Minimax bias between two opposing failure modes

Premises and conventions

A patterned feature can fail in two ways, labelled 1 and 2. At zero bias its mean distances from the two failure thresholds are the margins M₁ and M₂, either of which may be negative. A bias d is a deterministic displacement, the same for all features, that changes the margins to M₁ + d and M₂ − d. Their sum, S = M₁ + M₂, does not depend on d.

Mode i fails when a random error eᵢ exceeds its margin, so a positive error is directed toward failure. The errors have zero mean and standard deviations s₁ > 0 and s₂ > 0; a known mean offset is counted in the margin. Their joint distribution does not depend on d. They may be correlated, and they are Gaussian where a problem says so. Margins, errors and bias are lengths.

The sigma margins of the two modes are

z₁(d) = (M₁ + d)/s₁,  z₂(d) = (M₂ − d)/s₂.  (1)

The worst-case sigma margin is z(d) = min(z₁, z₂). The standard normal density is φ(y) = exp(−y²/2)/√(2π), and its upper tail is Q(y) = ½ erfc(y/√2), so that Q′(y) = −φ(y).

Problem 1. From sigma margin to failure probability

(a) For Gaussian errors, find the failure probabilities p₁ and p₂, and show that maximising z(d) minimises the larger of them. (b) For errors of any distribution with the stated mean and deviation, bound pᵢ when zᵢ > 0.

Solution. (a) The scaled error ξ = eᵢ/sᵢ has zero mean and unit variance, and mode i fails when ξ > zᵢ. For a Gaussian error, therefore,

pᵢ = Q(zᵢ).  (2)

Since Q decreases strictly, the larger probability belongs to the smaller sigma margin: max(p₁, p₂) = Q(z(d)). The bias that maximises z thus minimises the maximum of the two probabilities. It is called the minimax bias.

(b) For any v > 0, the event ξ > zᵢ implies (ξ + v)² > (zᵢ + v)². The nonnegative variable (ξ + v)² has mean 1 + v², so Markov's inequality gives pᵢ ≤ (1 + v²)/(zᵢ + v)². The derivative of the right side with respect to v is 2(vzᵢ − 1)/(zᵢ + v)³, which changes from negative to positive at v = 1/zᵢ. Inserting this value gives Cantelli's inequality,

pᵢ ≤ 1/(1 + zᵢ²).  (3)

This bound also decreases with zᵢ. When both sigma margins are positive, maximising z(d) therefore minimises the larger of the two bounds, with no Gaussian premise.

Problem 2. The minimax bias

Find the largest value of z(d) over all real d and the bias at which it is reached. Find the loss caused by departing from that bias.

Solution. Multiply each sigma margin in (1) by its deviation and add. The bias cancels:

s₁z₁ + s₂z₂ = M₁ + M₂.  (4)

Both z₁ and z₂ are at least z, so (s₁ + s₂)z ≤ M₁ + M₂ at every bias. Because both deviations are positive, equality holds if and only if z₁ = z₂. That condition reads s₂(M₁ + d) = s₁(M₂ − d), a linear equation with one solution. The upper bound is therefore attained, and the largest worst-case sigma margin is

z* = (M₁ + M₂)/(s₁ + s₂),  (5)

reached at the unique bias

d* = (s₁M₂ − s₂M₁)/(s₁ + s₂).  (6)

The derivation uses the linear margins and the constant positive deviations of (1). It uses neither the shape of the error distribution nor the correlation. At d* the margins are

M₁ + d* = s₁S/(s₁ + s₂),  M₂ − d* = s₂S/(s₁ + s₂),

so the total margin is shared in proportion to the deviations. By (5), a bias that makes both margins positive exists if and only if S > 0. The numerator of (6) equals s₁s₂[z₂(0) − z₁(0)], so d* moves margin toward the mode with the smaller sigma margin at zero bias.

For a departure δ = d − d*, equation (1) becomes

z₁ = z* + δ/s₁,  z₂ = z* − δ/s₂.  (7)

The worst case is z* − |δ|/s₁ for δ < 0 and z* − δ/s₂ for δ > 0. A departure of given size thus costs more when it is directed toward the failure mode with the smaller deviation. Since z rises up to d* and falls beyond it, the best bias within a restricted closed interval is the point of that interval nearest to d*.

Problem 3. The bias window

(a) Find the biases for which both sigma margins are at least a required value z₀. (b) For S > 0, find the fraction of z* that is retained if the bias makes the two margins equal as lengths.

Solution. (a) The condition z₁ ≥ z₀ sets a lower limit on d, and z₂ ≥ z₀ sets an upper limit:

z₀s₁ − M₁ ≤ d ≤ M₂ − z₀s₂.  (8)

The upper limit minus the lower limit is

Δd = S − z₀(s₁ + s₂) = (s₁ + s₂)(z* − z₀).  (9)

For z₀ < z* this is the width of the bias window. By (7) the window extends s₁(z* − z₀) below d* and s₂(z* − z₀) above it, so d* is its midpoint when s₁ = s₂ and lies off centre otherwise. At z₀ = z* the window shrinks to the point d*. For z₀ > z* no bias meets the requirement.

(b) Equal margins require d = d_eq = (M₂ − M₁)/2, and each margin is then S/2. The mode with the larger deviation sets the worst case, so

z(d_eq)/z* = (s₁ + s₂)/(2 max(s₁, s₂)).  (10)

This fraction is 1 for equal deviations and tends to 1/2 as the ratio of the smaller deviation to the larger tends to zero.

Problem 4. Linear sum and quadrature sum

Suppose, for this problem, that the bias could be chosen separately for each feature after its errors were known. Find the sigma margin against the event that no bias saves the feature, and compare it with z*. Take S > 0, a correlation coefficient ρ between e₁ and e₂, and a nonzero variance of e₁ + e₂.

Solution. A feature survives both modes when e₁ − M₁ ≤ d ≤ M₂ − e₂. Such a d exists if and only if e₁ + e₂ ≤ S. The variance of the summed error is

s₁² + s₂² + 2ρs₁s₂ = (s₁ + s₂)² − 2(1 − ρ)s₁s₂,

and the sigma margin with individually chosen biases is

z_ind = S/√(s₁² + s₂² + 2ρs₁s₂).  (11)

Since ρ ≤ 1, the variance is at most (s₁ + s₂)². Hence z_ind ≥ z*, with equality at ρ = 1. For uncorrelated errors the denominator of (11) is the quadrature sum √(s₁² + s₂²), which therefore belongs to a bias adapted to each feature. A common bias has to reserve z₀s₁ for one mode and z₀s₂ for the other before the errors are known. These two lengths add, which gives the linear sum in (5).

Problem 5. The probability of any failure

A feature has n₁ ≥ 1 sites at which mode 1 can occur and n₂ ≥ 1 sites at which mode 2 can occur. Each site has the margin and deviation of its mode and a Gaussian error; the correlations are arbitrary. Bound the probability F(d) that at least one site fails, and compare F(d*) with its value at any other bias.

Solution. Let k be the number of failed sites. Expectation values add whatever the correlations, so the mean of k is

E(d) = n₁Q(z₁) + n₂Q(z₂).  (12)

The indicator of failure is 0 for k = 0 and 1 for k ≥ 1. It is at most k. It is also at least k − k(k − 1)/2: both vanish at k = 0, and for integers k ≥ 1 their difference is (k − 1)(k − 2)/2 ≥ 0. Now k(k − 1)/2 counts the pairs of failed sites. Averaging gives the Bonferroni bounds

E − B ≤ F ≤ E,  (13)

where B is the sum, over all pairs of sites, of the probability that both fail.

The probability of any failure is also at least that of a single site of the weaker mode. At every bias, therefore, F(d) ≥ Q(z(d)) ≥ Q(z*). At the minimax bias all sites have the same failure probability, and E(d*) = (n₁ + n₂)Q(z*). Combining these statements gives

Q(z*) ≤ F(d*) ≤ (n₁ + n₂)Q(z*) ≤ (n₁ + n₂)F(d).  (14)

No other bias can lower the probability of failure by more than the factor n₁ + n₂.

Problem 6. The bias with the fewest expected failures

Under the premises of Problem 5, with S > 0, minimise E(d) on the interval −M₁ < d < M₂, where both margins are positive. Compare the result with d*.

Solution. Differentiating (12) gives

E′(d) = −n₁φ(z₁)/s₁ + n₂φ(z₂)/s₂.

Since Q″(y) = yφ(y) is positive for y > 0, E is strictly convex on the interval, and a stationary point there is its unique minimum. Setting E′ = 0 and taking logarithms gives

z₁² − z₂² = 2L,  L = ln[n₁s₂/(n₂s₁)].  (15)

Across the interval z₁² − z₂² rises from −(S/s₂)² to (S/s₁)². The stationary point exists when 2L lies between these two values, which we take as a premise.

Introduce u = z₁ − z₂ = δ(s₁ + s₂)/(s₁s₂) and r = (s₂ − s₁)/(s₁ + s₂). By (7), z₁ + z₂ = 2z* + ru, and (15) becomes

ru² + 2z*u − 2L = 0.

The derivative of z₁² − z₂² with respect to u is 2(z* + ru), and it is positive on the interval. This selects the root with z* + ru = +√(z*² + 2rL), which can be written u = 2L/[z* + √(z*² + 2rL)]. The minimising bias is

d_E = d* + [s₁s₂/(s₁ + s₂)] · 2L/[z* + √(z*² + 2rL)].  (16)

Outside the interval one sigma margin is zero or negative, so E ≥ 1/2 there. If E(d_E) < 1/2, then d_E minimises E over all real biases.

The two biases coincide when L = 0, that is, when n₁/s₁ = n₂/s₂. At fixed deviations and site numbers, z*(d_E − d*) tends to s₁s₂L/(s₁ + s₂) as z* grows, so the distance between them tends to zero as 1/z*.

Problem 7. A contact between two gates

Consider a cross-section with vertical walls. Two gates of width G have their centres at ±Λ/2, where Λ is the gate pitch. A contact of nominal width W lies midway between them. An etch bias d moves each contact wall outward by d and leaves the gates unchanged, so the mean contact width is W + 2d.

There are four independent, zero-mean Gaussian errors, none of which depends on d. The contact width has an error w with deviation σ_W. The contact centre has an overlay error x, positive to the right, with deviation σ_x. The facing edges of the right and left gates are displaced toward the contact by g_R and g_L, each with deviation σ_g.

In this model the contact is closed if its width is below W_min, and it shorts to a gate if the insulating gap between them is below t_min. (a) Find z* and the best mean contact width. (b) Bound the pair sum B.

Solution. (a) The contact is closed when W + 2d + w < W_min. Division by 2 gives the bias the unit coefficient required in (1): the condition becomes −w/2 > (W − W_min)/2 + d. For closure, mode 1, we thus have e₁ = −w/2 and

M₁ = (W − W_min)/2,  s₁ = σ_W/2.  (17)

The right wall of the contact lies at x + (W + 2d + w)/2, and the facing gate edge lies at (Λ − G)/2 − g_R. The right gap is their difference,

t_R = (Λ − G − W)/2 − d − (w/2 + x + g_R).

The error directed toward a right short is e_R = w/2 + x + g_R. By reflection, the error for a left short is e_L = w/2 − x + g_L. The variances of independent terms add, so both shorts, mode 2, have

M₂ = (Λ − G − W)/2 − t_min,  s₂ = √(σ_W²/4 + σ_x² + σ_g²).  (18)

The site numbers are n₁ = 1 and n₂ = 2. The shared width error gives e₁ and e_R the covariance −σ_W²/4 and hence the correlation coefficient ρ = −s₁/s₂. Equations (5) and (6) hold for any correlation, and (5) gives

z* = (Λ − G − W_min − 2t_min)/[σ_W + √(σ_W² + 4σ_x² + 4σ_g²)].  (19)

The nominal width W has cancelled. From M₁ + d* = z*s₁, the best mean width after etching is

W* = W + 2d* = W_min + z*σ_W.  (20)

A change of the nominal width therefore changes the bias needed to reach W*, and leaves W* and z* as they are.

(b) If two sites both fail, the sum of their errors exceeds the sum of their margins. For closure together with a right short, this means e₁ + e_R = x + g_R > S. The deviation of that sum is s_a = √(σ_x² + σ_g²), and the same holds on the left. For two shorts it means e_R + e_L = w + g_R + g_L > 2(M₂ − d), with deviation s_b = √(σ_W² + 2σ_g²). Adding the three pairs gives

B ≤ 2Q(S/s_a) + Q(2(M₂ − d)/s_b).  (21)

Problem 8. Choosing the etch bias

All dimensions and deviations in this problem are assumed parameters of the model contact of Problem 7, and the results are those of the model. Take Λ = 54 nm, G = 16 nm, W = 18 nm, W_min = 10 nm and t_min = 3 nm, with σ_W = 1.2 nm, σ_x = 1.2 nm and σ_g = 0.5 nm.

(a) Find the minimax etch bias. (b) Compare it with zero bias, with d_eq and with d_E, and find the probability that the contact fails at d*. (c) Find the bias window for z₀ = 5.

Solution. (a) Equations (17) and (18) give M₁ = 4 nm and s₁ = 0.600 nm for closure, and M₂ = 7 nm and s₂ = 1.43 nm for a short. At zero bias z₁ = 6.67 and z₂ = 4.89. The short has the larger margin as a length but the smaller sigma margin, so the contact has to be narrowed. With S = 11 nm, equations (5) and (6) give

z* = 5.41,  d* = −0.752 nm per wall.

The mean width changes by 2d* = −1.50 nm, to W* = 16.5 nm. The margins become 3.25 nm against closure and 7.75 nm against each short.

(b) Here L = ln[s₂/(2s₁)] = 0.177 and r = 0.409, and the premise stated after (15) is met. Equations (1), (12) and (16) give the following values.

Zero bias: d = 0, z₁ = 6.67, z₂ = 4.89, E = 1.01 × 10⁻⁶.
Equal margins: d = 1.500 nm, z₁ = 9.17, z₂ = 3.84, E = 1.22 × 10⁻⁴.
Minimax: d = -0.752 nm, z₁ = z₂ = 5.41, E = 9.25 × 10⁻⁸.
Fewest failures: d = -0.738 nm, z₁ = 5.44, z₂ = 5.40, E = 9.21 × 10⁻⁸.

The minimax bias lowers the expected number of failures by a factor of 11.0 from its value at zero bias. Equalising the margins as lengths moves the walls in the opposite direction and retains the fraction 0.710 of z*, in agreement with (10). Moving from d* to d_E takes a further 0.014 nm per wall and lowers E by 0.34 percent.

At d*, equation (21) gives B ≤ 2.6 × 10⁻¹⁷. By (13) the probability that the contact is closed or shorted is then F = 9.25 × 10⁻⁸, to the figures shown. Closure contributes one third of E(d*) and the two shorts contribute two thirds. These probabilities rest on the Gaussian premise. With the same means and deviations and no premise on the distribution, z* and d* are unchanged, and (3) bounds the failure probability of each site by 0.0330.

(c) Equation (8) gives −1 nm ≤ d ≤ −0.159 nm, a window of width 0.841 nm per wall, or 1.68 nm in contact width. It extends 0.248 nm from d* toward closure and 0.593 nm toward shorts. Zero bias lies outside it.

The rising line z₁ crosses the falling line z₂ at d* = −0.752 nm, where the lower of the two, the worst-case sigma margin, peaks at z* = 5.41. The figure plots both against the etch bias for the model contact, with M₁ = 4 nm, M₂ = 7 nm, s₁ = 0.600 nm and s₂ = 1.43 nm held fixed. The bias window is the range in which both lines lie at or above z₀ = 5, and it is shorter on the closure side of d* because z₁ is the steeper line.

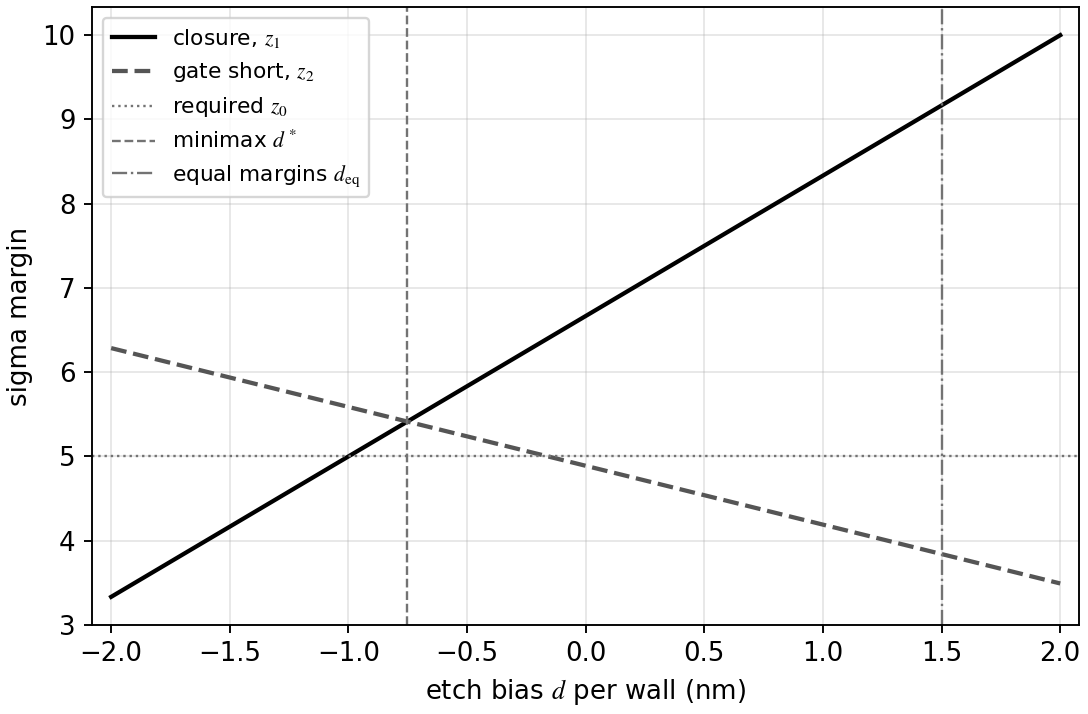

Problem 9. The overlay needed for a higher margin

The model contact of Problem 8 is now required to reach z₀ = 6. (a) Find how z* responds to σ_W and σ_x. (b) With the other parameters fixed, find the largest admissible overlay deviation and the etch bias that goes with it.

Solution. (a) The requirement exceeds z* = 5.41, so by (9) no etch bias meets it with the present errors. The width deviation enters both s₁ and s₂, with ∂s₁/∂σ_W = 1/2 and ∂s₂/∂σ_W = s₁/(2s₂). The sum of these derivatives is (s₁ + s₂)/(2s₂). The overlay deviation enters s₂, with ∂s₂/∂σ_x = σ_x/s₂. Differentiating (5) gives

∂z*/∂σ_W = −z*/(2s₂),  ∂z*/∂σ_x = −z*σ_x/[s₂(s₁ + s₂)].  (22)

The values are −1.89 nm⁻¹ and −2.23 nm⁻¹. At this operating point a small reduction of σ_x gains more than an equal reduction of σ_W.

(b) The condition z* ≥ z₀ is s₂ ≤ S/z₀ − σ_W/2, whose right side is positive for these parameters. Squaring and inserting (18) cancels the terms σ_W²/4 and leaves

σ_x² ≤ (S/z₀)² − σ_W S/z₀ − σ_g².  (23)

The overlay deviation must fall from 1.2 nm to at most 0.955 nm.

The bias has to change as well. The closure margin z₁ does not contain σ_x, so at the old bias it stays at 5.41 however much the overlay improves. At the limit set by (23), the window (8) is the single point

d* = z₀s₁ − M₁ = −0.400 nm per wall.

By (20) this bias gives a mean contact width of 17.2 nm, at which closure and each gate short have the same sigma margin of 6.